# Oscillator strength and the dispersion coefficient of hydrogen

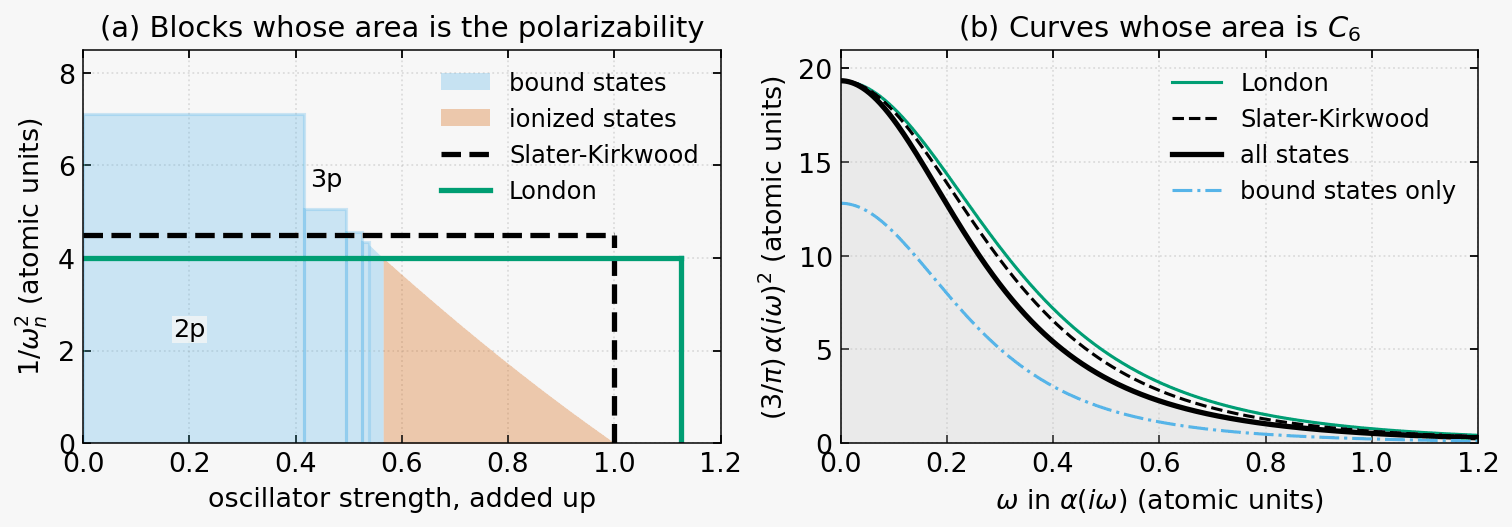

Two ground-state hydrogen atoms, far enough apart not to overlap but close enough for retardation to be neglected, attract with energy $-C_6/R^6$. These notes follow $C_6$ from the nonrelativistic excitation spectrum of one atom. All values are in atomic units.

**1. Panel (a), the 2p block.** Its width is the oscillator strength $f_n$ and its height is $1/\omega_n^2$, with $\omega_n$ the excitation energy. Width times height is therefore this state's share of the static polarizability, $\alpha=\sum_n f_n/\omega_n^2=4.5$. Multiply the two readings: one transition supplies about two thirds of $\alpha$.

**2. Panel (a), the orange slope.** Treat it as a triangle of base 0.43 and height 4. Its area is about 0.9, a fifth of $\alpha$, although its base holds over two fifths of the strength. It ends where the strength of one electron is used up.

**3. Panel (a), the two outlines.** Each replaces the spectrum by a single energy and keeps the area 4.5. Slater and Kirkwood keep the width too, which fixes the height. London fixes the height instead: follow the green line to the point where blue gives way to orange, the ionization threshold. To preserve the area, his rectangle needs more strength than one electron has.

**4. Panel (b), the left edge.** Here $\alpha(i\omega)=\sum_n f_n/(\omega_n^2+\omega^2)$ enters squared. Three curves start together because their areas in (a) are equal. The blue curve starts at about 0.66 of their height. Since $\sqrt{0.66}\approx0.81$, the missing fifth of $\alpha$ is the orange triangle from note 2.

**5. Panel (b), the gap between dashed and thick black.** Write $h=1/\omega_n^2$ for a block's height. Per unit strength, the block contributes $h/(1+h\omega^2)$, which is concave in $h$. Levelling the blocks to their mean height, at fixed total width, therefore raises $\alpha(i\omega)$ at every $\omega>0$. That is exactly what the dashed rectangle does, so for hydrogen the Slater-Kirkwood $C_6$ is an upper bound. London's higher single energy makes the green curve fall later still.

**6. Panel (b), half height on the thick curve.** For a single energy $\omega_0$, the plotted square halves at $\omega=\sqrt{\sqrt2-1}\,\omega_0\approx0.64\,\omega_0$, and the area is $C_6=\tfrac34\alpha^2\omega_0$. Find where the thick curve has dropped to half its starting value and divide that frequency by 0.64. The result is an effective energy for the whole spectrum, below London's 0.50 and Slater and Kirkwood's 0.47. Multiplied by $\tfrac34\alpha^2\approx15.2$, it lands close to the converged $C_6=6.50$. The tall 2p block has pulled the effective energy down, but everything to its right in (a), bound and ionized, keeps it above the 2p energy of 0.375.